Degrees of freedom and equipartition in a box of rigid water

Problem

A periodic box holds N_w = 500 rigid three-site water molecules at T = 300 K. The atoms are classical point masses with m_O = 15.999 amu and m_H = 1.008 amu. The model has an assumed O–H length d = 1.0 Å and an assumed H–O–H angle θ = 105°. In each molecule the two O–H distances and the H–H distance are held fixed. The potential energy depends on differences of positions and not on momenta. The system is distributed canonically on the constrained phase space, with its total momentum held at zero.

(a) Count the degrees of freedom and find the mean kinetic energy.
(b) Find the shares of that count that belong to one oxygen atom and to one hydrogen atom, and the mean kinetic energy of each species.
(c) Find the temperatures assigned to the two species if each constraint is charged half to each of its two atoms.
(d) Find the standard deviation of the instantaneous temperature. How many independent samples make the bias from forgetting the total-momentum condition equal to one standard error?

Solution, comment by comment

▸ At the symbols.

For N atoms, q and p are columns of 3N Cartesian positions and momenta. M is the diagonal mass matrix, in which each atomic mass m_i appears three times, and the kinetic energy is K = ½pᵀM⁻¹p. A molecule has mass m = m_O + 2m_H, and the box has mass M_tot = N_w m. Boltzmann's constant is k, and ⟨…⟩ is the ensemble average. The share f_i of atom i is defined through its kinetic energy by ⟨K_i⟩ = ½f_i kT.

▸ At the constraints: why fixing distances restricts momenta.

Write the constraints as σ_ν(q) = 0, and let G be the matrix whose row ν is the gradient of σ_ν. A constraint that holds at all times has zero time derivative. Since the velocities are M⁻¹p, the chain rule gives

G M⁻¹ p = 0.   (1)

At fixed q this is a set of linear conditions on p. We take the rows of G to be linearly independent at every point of the constraint surface, so that their number is r = rank G. This premise is checked below for the water model.

▸ At the matrix Z: where it comes from.

Introduce mass-weighted momenta u = M^(−1/2)p and the matrix B = G M^(−1/2). Then K = ½|u|², and (1) reads Bu = 0. Define

Z = BBᵀ = G M⁻¹ Gᵀ.

For any nonzero column x, xᵀZx = |Bᵀx|² is positive because the rows of B are independent. Hence Z has an inverse, and we can form

Q = BᵀZ⁻¹B = M^(−1/2) Gᵀ Z⁻¹ G M^(−1/2).   (2)

Q is symmetric, Q² = Q and BQ = B. It is therefore the orthogonal projector onto the space spanned by the rows of B, the directions forbidden to u. Cycling the factors under the trace gives tr Q = tr(Z⁻¹BBᵀ) = r.

▸ At the total momentum: why nothing is subtracted twice.

Let t_α, with α = x, y, z, be the column that has 1 in the α position of every atom and 0 elsewhere. The total momentum along α is t_αᵀp. It vanishes when u is orthogonal to

w_α = M^(1/2) t_α / √M_tot.

These three vectors are orthonormal. A common translation changes no distance, so Gt_α = 0 and thus Bw_α = 0. The w_α are orthogonal to every row of B, and they remove three further directions. The projector onto the allowed values of u is

Π = 1 − Q − Σ_α w_α w_αᵀ.   (3)

Write N_com = 3 when the total momentum is held at zero. For an ensemble in which it is free, the sum in (3) is absent and N_com = 0.

Rotating all atoms while the box stays fixed changes their distances to the periodic images. The symmetry that would conserve total angular momentum is thus absent, and the stated distribution places no condition on that quantity.

▸ At the Gaussian integral: why the potential drops out.

At fixed q, choose an orthonormal basis n_1, …, n_f of the allowed space, whose dimension is f = tr Π. Expanding u = Σ_j ξ_j n_j gives K = ½Σ_j ξ_j².

The momenta conjugate to any coordinates on the constraint surface are linear in u. The phase-space volume element is therefore proportional to dξ_1…dξ_f, with a factor that depends on q but not on the ξ_j. That factor and the Boltzmann factor of the potential cancel from a normalised average at fixed q. The ξ_j are then independent Gaussian variables of zero mean, with

⟨ξ_j²⟩ = ∫ξ² exp(−ξ²/2kT) dξ / ∫exp(−ξ²/2kT) dξ = kT,

both integrals running over the real line. Since Σ_j n_j n_jᵀ = Π, the average at fixed q is

⟨uuᵀ⟩ = kT Π.   (4)

Half the trace of (4) is the mean kinetic energy. It is the same for every q, so averaging over positions leaves

⟨K⟩ = ½ f kT,   f = 3N − rank G − N_com.   (5)

▸ At "equipartition": equal among directions, unequal among atoms.

Each allowed direction n_j carries ½kT, but one direction can involve several atoms. The energy of atom i is half the sum of the squares of its own three components of u, so we need the trace of its 3 × 3 diagonal block of (4). Call the corresponding block of Q by the name Q_ii. Each w_α contributes m_i/M_tot to the block trace, and

f_i = 3 − ⟨tr Q_ii⟩ − N_com m_i/M_tot.   (6)

The shares add up to f. Rotating a rigid molecule rotates its blocks Q_ii without changing their traces, so for such a molecule one orientation suffices. We write f_i⁰ = 3 − tr Q_ii for the share before the total-momentum term.

For a rigid diatomic with unit bond vector e, G is the single row (eᵀ, −eᵀ) and Z = 1/m_1 + 1/m_2. Then tr Q_11 = (1/m_1)/Z, which gives

f_1⁰ = 3 − m_2/(m_1 + m_2).

The lighter atom pays the larger part of the constraint.

▸ At "three constraints per molecule": the rank has to be checked.

Constraints of different molecules involve different atoms, so Z consists of one 3 × 3 block per molecule. Put a molecule in the xy plane with its bisector along y, and abbreviate a = 1/m_O, b = 1/m_H, c = cos θ and s = sin(θ/2). The unit vectors from O to H₁, from O to H₂ and from H₂ to H₁ are

e_1 = (s, cos(θ/2), 0),   e_2 = (−s, cos(θ/2), 0),   e_3 = (1, 0, 0).

Take each σ_ν as a distance minus its fixed value. With the atoms ordered O, H₁, H₂, the rows of G are

G_1 = (−e_1, e_1, 0),   G_2 = (−e_2, 0, e_2),   G_3 = (0, e_3, −e_3).

Their products, weighted by the inverse masses, are

Z_11 = Z_22 = a + b,   Z_33 = 2b,   Z_12 = ac,   Z_13 = Z_23 = bs.

Q depends on the space spanned by the rows, so we may replace G_1 and G_2 by G_± = (G_1 ± G_2)/√2. The row G_− decouples from the other two, and its diagonal element is

Z_− = a(1 − c) + b = 1.071 amu⁻¹.

The rows G_+ and G_3 form a 2 × 2 block with diagonal elements a(1 + c) + b and 2b, and off-diagonal element √2 bs. Using s² = (1 − c)/2, its determinant is

D = b(1 + c)(2a + b) = 0.8214 amu⁻².

For 0 < θ < π the product det Z = Z_− D is positive, and each molecule contributes rank 3.

▸ At part (a): the count.

There are N = 1500 atoms, with 3N = 4500 momentum components, and rank G = 3N_w = 1500. Equation (5) gives

f = 4500 − 1500 − 3 = 2997.

With kT = 4.142 × 10⁻²¹ J, the mean kinetic energy is

⟨K⟩ = ½ × 2997 × 4.142 × 10⁻²¹ J = 6.207 × 10⁻¹⁸ J.

▸ At part (b): the oxygen block without a full inversion.

The oxygen part of G_− points along x and has squared length 1 − c. That of G_+ points along y and has squared length 1 + c. The row G_3 has no oxygen part. The elements of Z⁻¹ that enter (2) are therefore 1/Z_− and the (+, +) element, 2b/D. The oxygen block is diagonal, with entries

along x:   a(1 − c)/Z_− = m_H(1 − c)/[m_O + m_H(1 − c)] = 0.0735,
along y:   2ab(1 + c)/D = 2m_H/m = 0.1119,
along z:   0.

The masses cancel in their units, and d does not appear. Subtracting the trace from 3,

f_O⁰ = 3 − 2m_H/m − m_H(1 − c)/[m_O + m_H(1 − c)] = 2.8146.   (7)

The three shares f_i⁰ of a molecule add up to 9 − 3 = 6, and the two hydrogens are equivalent by reflection. Hence f_H⁰ = (6 − f_O⁰)/2 = 1.5927.

With M_tot = 9007.5 amu, the last term of (6) is 0.00533 for oxygen and 3.36 × 10⁻⁴ for hydrogen. The shares in the box are

f_O = 2.8093,   f_H = 1.5924.

The mean kinetic energies of all the oxygen atoms and of all the hydrogen atoms are

⟨K_O⟩ = ½N_w f_O kT = 2.909 × 10⁻¹⁸ J,
⟨K_H⟩ = N_w f_H kT = 3.298 × 10⁻¹⁸ J.

Their sum is the ⟨K⟩ of part (a).

▸ At equation (7): the same share from rigid-body motion.

A rigid molecule with centre-of-mass velocity V and angular velocity ω has kinetic energy ½m|V|² + ½Σ_α I_α ω_α², where x, y and z are its principal axes. Without the total-momentum condition these six velocity components are independent Gaussians, with ⟨V_α²⟩ = kT/m and ⟨ω_α²⟩ = kT/I_α. The moments of inertia are

I_x = (2m_H m_O/m) d² cos²(θ/2) = 0.664 amu Å²,
I_y = 2m_H d² sin²(θ/2) = 1.27 amu Å²,
I_z = I_x + I_y = 1.93 amu Å².

The oxygen lies on the y axis at a distance ℓ = (2m_H/m) d cos(θ/2) = 0.0681 Å from the centre of mass. Rotations about x and z move it, and rotation about y does not. Its share is

f_O⁰ = 3m_O/m + m_O ℓ²(1/I_x + 1/I_z) = 2.6643 + 0.1503 = 2.8146,

in agreement with (7). The first term is translation and the second is rotation. The total-momentum term 3m_O/M_tot removes the fraction 1/N_w of the first.

▸ At part (c): a temperature difference made by the count.

Each atom takes part in two constraints. Charging half of each to it gives every atom the share 3 − 1 = 2. A temperature computed from that share is T_i′ = ⟨K_i⟩/k = T f_i/2, so

T_O′ = 421.4 K,   T_H′ = 238.9 K.

Oxygen appears hotter than hydrogen by 182.5 K, although the system is in equilibrium at one temperature. With the shares (6), the expression 2⟨K_i⟩/(f_i k) returns 300 K for both species. Equation (7) does give the even split f_O⁰ = 2 when the three masses are equal and θ = π/3, where symmetry makes the atoms equivalent.

The plot below shows $T_O'$ and $T_H'$ as the hydrogen mass is varied, with m_O = 15.999 amu, θ = 105°, N_w = 500 and T = 300 K held fixed. Water lies near the limit of very light hydrogens, where the hydrogens pay almost all of the constraints and the even split makes oxygen appear far too hot. The false difference shrinks as m_H grows, vanishes near m_H = 10 amu, and has the opposite sign beyond that mass.

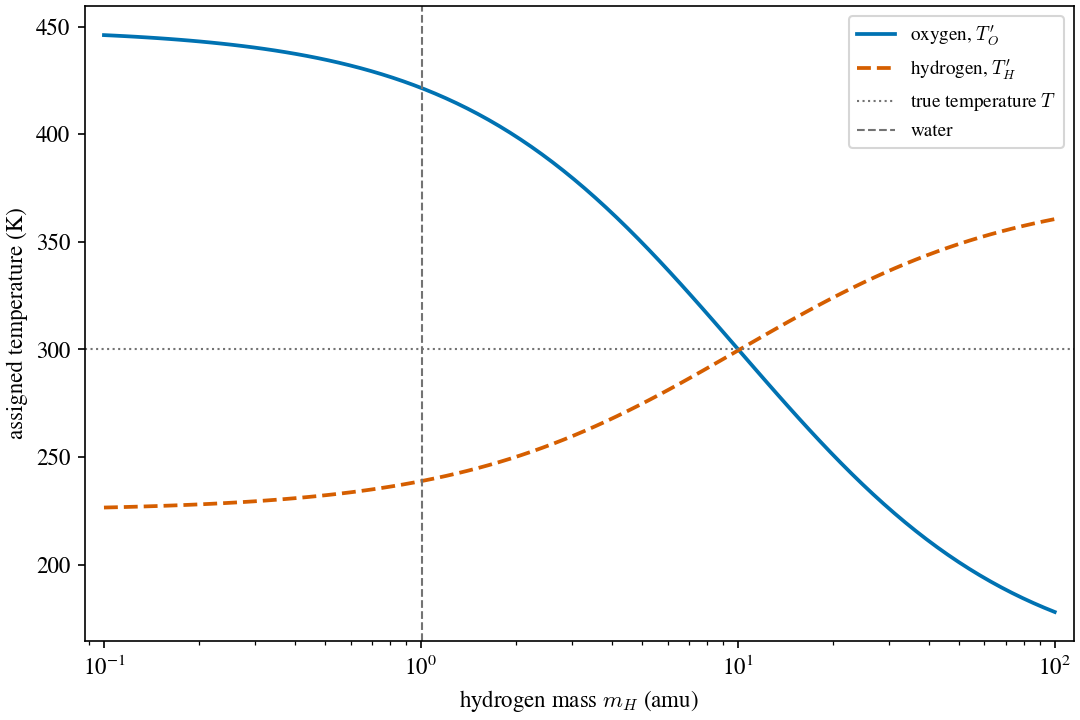

▸ At part (d): when three degrees of freedom can be resolved.

The Gaussian moment ⟨ξ_j⁴⟩ = 3(kT)² gives each term ½ξ_j² the variance ½(kT)². The f terms are independent, so K has variance ½f(kT)². The instantaneous temperature K/(½fk) therefore has mean T and standard deviation

T√(2/f) = 7.75 K.

Forgetting the total-momentum condition means using K/[½(f + 3)k] instead. Its mean is Tf/(f + 3), which is too low by

ΔT = 3T/(f + 3) = 0.300 K,

and its standard deviation is T√(2f)/(f + 3). The average of n independent samples has a standard error smaller than this by the factor √n. Setting that standard error equal to ΔT gives √(2f/n) = 3, so

n = 2f/9 = 666 independent samples.